# Vibrational polaritons in a filled Fabry–Perot cavity: a wrong splitting and its repair

A molecular vibration and a cavity mode mix into two new modes, the vibrational polaritons, with angular frequencies $\omega_+$ and $\omega_-$. **The first calculation of their splitting below, in Section 2, is wrong.** It omits the orientational factor $1/3$ and the background permittivity $\varepsilon_\infty$. Sections 3 and 4 expose and locate the fault, Section 5 gives the correct derivation, and Section 6 gives the size of the error.

## 1. The model

Two parallel mirrors a distance $L$ apart enclose a volume $V$ that is completely filled with a solution. The premises are these:

- Units are SI, fields vary as $e^{-i\omega t}$, and light travels along the mirror normal $z$ with unit polarisation vector $\mathbf e$. A tilde marks a wavenumber: $\tilde\nu=\omega/2\pi c$, $\tilde f=f/2\pi c$, and so on.
- The solution is nonmagnetic. All of its response apart from one vibrational band is contained in a real, constant relative permittivity $\varepsilon_\infty$.
- The $N$ solute molecules are uniformly distributed and randomly oriented. Their number density is $n=N/V=N_AC$, where $C$ is the molar concentration. They are in the vibrational ground state and respond linearly and independently to the field.
- The band at $\omega_0$ may have degenerate components $s$ with real transition dipoles $\boldsymbol\mu_s$. Its total strength is $\mu_{01}^2=\sum_s|\boldsymbol\mu_s|^2$. These are effective dipoles in solution, defined as coupling to the macroscopic field, so no separate local-field factor appears.
- The mirrors reflect perfectly. Cavity loss is added in Section 5 as a damping term.

The field vanishes at both mirrors. Without the vibrational band, the mode of order $m$ therefore has the profile and frequency

$$u(z)=\sqrt2\,\sin\frac{m\pi z}{L},\qquad \omega_c=\frac{m\pi c}{\sqrt{\varepsilon_\infty}\,L}. \tag{1}$$

The mean of $u^2$ over the cavity is 1.

The numerical example is a model solution of a metal-carbonyl precursor, standing in for W(CO)₆ in hexane. Every parameter in the table is assumed, and the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Band position $\tilde\nu_0$ | 1983 cm⁻¹ |
| Total dipole $\mu_{01}$, from three equal, perpendicular components | 1 D |
| Background permittivity $\varepsilon_\infty$ | 1.9 |
| Vibrational full width $\tilde\gamma$ | 3 cm⁻¹ |
| Cavity full width $\tilde\kappa$ | 15 cm⁻¹ |

By Eq. (1), resonance ($\omega_c=\omega_0$) requires $L=$ 1829 nm for $m=1$, or 9146 nm for $m=5$. The reference concentration is 10 mol/m³, where 1 mol/m³ equals 1 mmol/L.

## 2. The wrong attempt

**Step 1.** Write the field of the mode as $E_0u(z)(b+b^\dagger)$, where $b$ annihilates a photon. Molecule $j$ couples to it at a rate $g_j$. In the Tavis–Cummings model, which keeps the coupling terms that conserve the number of excitations, the one-photon state couples to a single superposition of molecular excitations, with weights proportional to $g_j$. At resonance these two states split by

$$\Omega=2\Big(\sum_j g_j^2\Big)^{1/2}. \tag{2}$$

**Step 2 (wrong).** Take the coupling to be the dipole times the zero-point field of empty space, divided by $\hbar$:

$$g_j=\frac{\mu_{01}\,u(z_j)}{\hbar}\sqrt{\frac{\hbar\omega_0}{2\varepsilon_0V}}. \tag{W1}$$

**Step 3.** Sum over the molecules, using $\sum_j u^2(z_j)=N$:

$$\Omega_{\rm wrong}=\sqrt{\frac{2\omega_0\,n\,\mu_{01}^2}{\hbar\varepsilon_0}}. \tag{W2}$$

At the reference concentration this gives the **wrong answer** $\tilde\Omega_{\rm wrong}=$ 38.9 cm⁻¹.

Equation (W2) has the dimension of a frequency, grows as $\sqrt C$ and contains no cavity length. A dimensionless constant factor changes none of these properties, so checking them cannot expose the fault. A check against the absolute strength of the band does expose it.

## 3. The symptom: the splitting contradicts the absorption

Describe the solution as a Lorentz medium,

$$\varepsilon(\omega)=\varepsilon_\infty\left[1+\frac{f^2}{\omega_0^2-\omega^2-i\gamma\omega}\right]. \tag{3}$$

For now, $f$ is a parameter that measures the band strength. Section 5 shows, from Eq. (3) and the mirror condition, that the undamped splitting at resonance equals $f$. The same $f$ fixes the absorption of the solution in a cell without mirrors.

To find that relation, write the complex refractive index as $\eta=\sqrt\varepsilon=\eta'+i\eta''$. For $\gamma>0$ the poles and zeros of $\varepsilon$ lie in the lower half of the complex frequency plane, so $\eta$ obeys the Kramers–Kronig relation

$$\eta'(\omega)-\sqrt{\varepsilon_\infty}=\frac2\pi\,\mathrm P\!\int_0^\infty\frac{\omega'\eta''(\omega')}{\omega'^2-\omega^2}\,d\omega',$$

where P denotes the principal value. At large $\omega$, Eq. (3) makes the left side tend to $-\sqrt{\varepsilon_\infty}\,f^2/2\omega^2$. Matching the $1/\omega^2$ terms of the two sides gives

$$\int_0^\infty\omega\,\eta''\,d\omega=\frac\pi4\sqrt{\varepsilon_\infty}\,f^2.$$

Intensity decays as $e^{-az}$ with $a=2\omega\eta''/c$. The band area on a wavenumber scale is therefore

$$A=\int_0^\infty a\,d\tilde\nu=\pi^2\sqrt{\varepsilon_\infty}\,\tilde f^{\,2}. \tag{4}$$

Equation (4) predicts the splitting from an absorption spectrum, with no dipole moment and no orientational average as input.

Take a made-up reading for the model solution at the reference concentration, constructed to match its assumed dipole: $A=$ 3600 cm⁻². Equation (4) gives $\tilde f=$ 16.3 cm⁻¹, against the 38.9 cm⁻¹ of the attempt. To support the attempt's splitting, the band would need an area of 2.06 × 10⁴ cm⁻², which is 5.7 times the reading.

**The predicted splitting requires more absorption than the solution has.** For independent molecules the band area and $\Omega_{\rm wrong}^2$ are both proportional to $C$. The mismatch is thus the same at every concentration, which points to a missing constant in the coupling of a single molecule.

## 4. The faulty line

The faulty line is Eq. (W1). It contains two separate slips.

### The dipole is not projected on the field

The interaction involves $\mathbf e\cdot\boldsymbol\mu_s$, whereas Eq. (W1) uses the full length of the dipole. Summed over three perpendicular polarisations, the squared projections must add up to $\mu_{01}^2$. Equation (W1) awards $\mu_{01}^2$ to each polarisation and so reaches $3\mu_{01}^2$.

For random orientations, with $\theta$ the angle between a dipole and the field,

$$\Big\langle\sum_s(\mathbf e\cdot\boldsymbol\mu_s)^2\Big\rangle=\frac{\mu_{01}^2}{2}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{\mu_{01}^2}{3}. \tag{5}$$

Degeneracy does not remove this factor. For three perpendicular components of length $\mu_1$, the squared projections add up to $\mu_1^2$ in any orientation, while $\mu_{01}^2=3\mu_1^2$. A formula written with the dipole of one component, here $\mu_1=$ 0.577 D, therefore shows no $1/3$. A formula written with the total dipole needs it.

### The field is normalised in empty space

The zero-point energy of the mode is $\hbar\omega_c/2$, and half of it is electric. In the background medium this condition reads

$$\tfrac12\varepsilon_0\varepsilon_\infty E_0^2V=\tfrac14\hbar\omega_c,\qquad E_0=\sqrt{\frac{\hbar\omega_c}{2\varepsilon_0\varepsilon_\infty V}}. \tag{6}$$

The amplitude in Eq. (W1) would store $\varepsilon_\infty$ times the required energy. The background thus enters twice: in the mode frequency, Eq. (1), and in the field amplitude, Eq. (6). The attempt kept the first and dropped the second.

## 5. The mended derivation

### From the dipole to the band strength

First-order time-dependent perturbation theory gives the undamped polarisability of a ground-state molecule. With the average of Eq. (5),

$$\alpha(\omega)=\frac{\mu_{01}^2}{3\hbar}\left(\frac1{\omega_0-\omega}+\frac1{\omega_0+\omega}\right)=\frac{2\omega_0\mu_{01}^2}{3\hbar\,(\omega_0^2-\omega^2)}.$$

The permittivity is $\varepsilon=\varepsilon_\infty+n\alpha/\varepsilon_0$. To bring it into the form of Eq. (3), the molecular term must be divided by $\varepsilon_\infty$, which gives

$$\boxed{f^2=\frac{2\omega_0\,n\,\mu_{01}^2}{3\hbar\varepsilon_0\varepsilon_\infty}} \tag{7}$$

### From the band strength to the modes

A wave in the medium obeys $k^2=\varepsilon(\omega)\,\omega^2/c^2$, and the mirrors fix $k=m\pi/L$. With Eq. (1), and Eq. (3) at $\gamma=0$,

$$\omega^2\left[1+\frac{f^2}{\omega_0^2-\omega^2}\right]=\omega_c^2.$$

Multiplying by $\omega_0^2-\omega^2$ and collecting powers gives

$$\omega^4-(\omega_0^2+\omega_c^2+f^2)\,\omega^2+\omega_c^2\omega_0^2=0. \tag{8}$$

This is a quadratic in $\omega^2$. The product and sum of its roots give, for the positive frequencies,

$$\omega_+\omega_-=\omega_c\omega_0,\qquad \omega_+^2+\omega_-^2=\omega_0^2+\omega_c^2+f^2.$$

Adding or subtracting twice the first relation from the second yields $(\omega_+\pm\omega_-)^2=(\omega_c\pm\omega_0)^2+f^2$, so

$$\boxed{\omega_\pm=\tfrac12\left[\sqrt{(\omega_c+\omega_0)^2+f^2}\pm\sqrt{(\omega_c-\omega_0)^2+f^2}\right]} \tag{9}$$

As the cavity is tuned, the splitting is smallest at $\omega_c=\omega_0$, where $\omega_+-\omega_-=f$.

At the reference concentration, Eq. (7) gives $\tilde f=$ 16.3 cm⁻¹, and the polaritons lie at 1974.9 and 1991.2 cm⁻¹. Equation (4) gives a band area of 3606 cm⁻², within 1% of the made-up reading. The symptom has gone.

### The Tavis–Cummings route, repaired

The correct coupling is $g_j^2=E_0^2u^2(z_j)\sum_s(\mathbf e\cdot\boldsymbol\mu_s)^2/\hbar^2$. Inserting Eqs. (5) and (6) into Eq. (2) at resonance gives

$$\Omega^2=\frac{4N}{\hbar^2}\,\frac{\mu_{01}^2}{3}\,\frac{\hbar\omega_0}{2\varepsilon_0\varepsilon_\infty V}=f^2.$$

The two routes agree, and the splitting scales as $\sqrt{N/V}$. Lengthening the filled cavity from its $m=1$ resonance to its $m=5$ resonance multiplies $N$ by 5 and divides $E_0^2$ by 5. The splitting is therefore independent of the cavity length, provided the cavity stays filled and resonant.

### Damping

Let $\kappa$ and $\gamma$ be the energy decay rates, or full widths, of the uncoupled cavity mode and vibration, and take $f,\kappa,\gamma\ll\omega_0$. The amplitudes of the field, $E$, and of the vibrational polarisation, $P$, obey

$$(\omega_c^2-\omega^2-i\kappa\omega)E=\frac{\omega^2P}{\varepsilon_0\varepsilon_\infty},\qquad(\omega_0^2-\omega^2-i\gamma\omega)P=\varepsilon_0\varepsilon_\infty f^2E.$$

The first is the wave equation with a loss term added, and the second restates Eq. (3). Set $\omega_c=\omega_0$ and define $v=(\omega^2-\omega_0^2)/\omega$. Eliminating $E$ and $P$ leaves $(v+i\kappa)(v+i\gamma)=f^2$, whose roots are

$$v_\pm=-\frac i2(\kappa+\gamma)\pm S,\qquad \boxed{S=\sqrt{f^2-\frac{(\kappa-\gamma)^2}{4}}} \tag{10}$$

The complex mode frequencies are $\omega_\pm=v_\pm/2+\sqrt{\omega_0^2+v_\pm^2/4}$. When $S$ is real, $v_+^2$ and $v_-^2$ are complex conjugates, so the two square roots have equal real parts. The damped splitting, defined as $\mathrm{Re}\,\omega_+-\mathrm{Re}\,\omega_-$, is then $S$.

When $f<|\kappa-\gamma|/2$, $S$ is imaginary. To first order in $v/\omega_0$ both modes then oscillate at $\omega_0$, with different decay rates, and we call them unsplit.

## 6. The size of the error

Dividing Eq. (W2) by the square root of Eq. (7) gives

$$\frac{\Omega_{\rm wrong}}{f}=\sqrt{3\varepsilon_\infty}.$$

The two slips multiply, and each contributes as follows in the model solution.

| Omitted | Factor on the undamped splitting | Overestimate | Factor on the implied band area |
|---|---|---|---|
| $1/3$ | 1.73 | 73.2% | 3 |
| $\varepsilon_\infty$ | 1.38 | 37.8% | 1.9 |
| Both | 2.39 | 139% | 5.7 |

The factor grows with the background permittivity. For randomly oriented bond dipoles in a model dielectric film with an assumed $\varepsilon_\infty$ of 4, the two slips together give a factor of 3.46.

The next table lists the resonant splittings of the model solution in cm⁻¹. The wrong damped value $S_{\rm wrong}$ comes from using $\Omega_{\rm wrong}$ in place of $f$ in Eq. (10).

| $C$ (mol/m³) | $\tilde f$, correct | $\tilde\Omega_{\rm wrong}$ | $\tilde S$, correct | $\tilde S_{\rm wrong}$ |
|---|---|---|---|---|
| 1 | 5.1 | 12.3 | unsplit | 10.7 |
| 5 | 11.5 | 27.5 | 9.8 | 26.8 |
| 10 | 16.3 | 38.9 | 15.1 | 38.4 |
| 20 | 23.0 | 55.0 | 22.2 | 54.6 |
| 40 | 32.6 | 77.7 | 32.0 | 77.5 |

Where the modes are split, unequal widths $\kappa$ and $\gamma$ enlarge the relative error, because Eq. (10) subtracts the same quantity, $(\kappa-\gamma)^2/4$, from the larger square $\Omega_{\rm wrong}^2$ and the smaller square $f^2$. The ratio $S_{\rm wrong}/S$ is 2.42 at 40 mol/m³ and rises to 2.73 at 5 mol/m³.

At low concentration the error becomes qualitative. The modes split when $\tilde f$ exceeds $|\tilde\kappa-\tilde\gamma|/2=$ 6.0 cm⁻¹, which happens above 1.36 mol/m³. The attempt puts this threshold at 0.238 mol/m³. Between those two concentrations it predicts split modes where the model has none.

How does the splitting set in as the concentration rises? The figure shows the correct and the wrong resonant splittings, both undamped and with the widths $\tilde\kappa=$ 15 cm⁻¹ and $\tilde\gamma=$ 3 cm⁻¹, with unsplit modes drawn at zero. Each damped curve leaves zero where its undamped partner crosses the horizontal line $|\tilde\kappa-\tilde\gamma|/2$ and then approaches that partner from below, but the wrong curve starts at a concentration too low by the factor $3\varepsilon_\infty=$ 5.7.

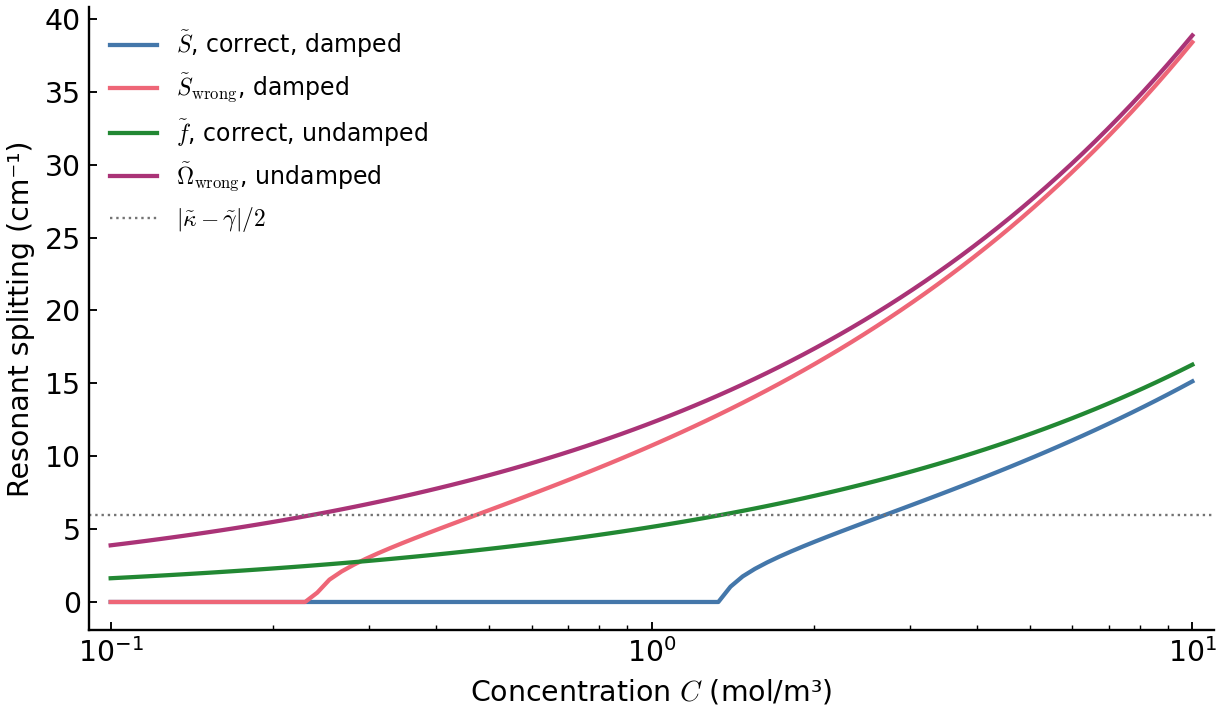

Finally, suppose that a cell is to be designed for a damped splitting of 30 cm⁻¹. Equations (7) and (10) call for 35.3 mol/m³. The wrong formula calls for 6.19 mol/m³, too little by the factor $3\varepsilon_\infty$, and a cell filled to that concentration has a splitting of 11.3 cm⁻¹.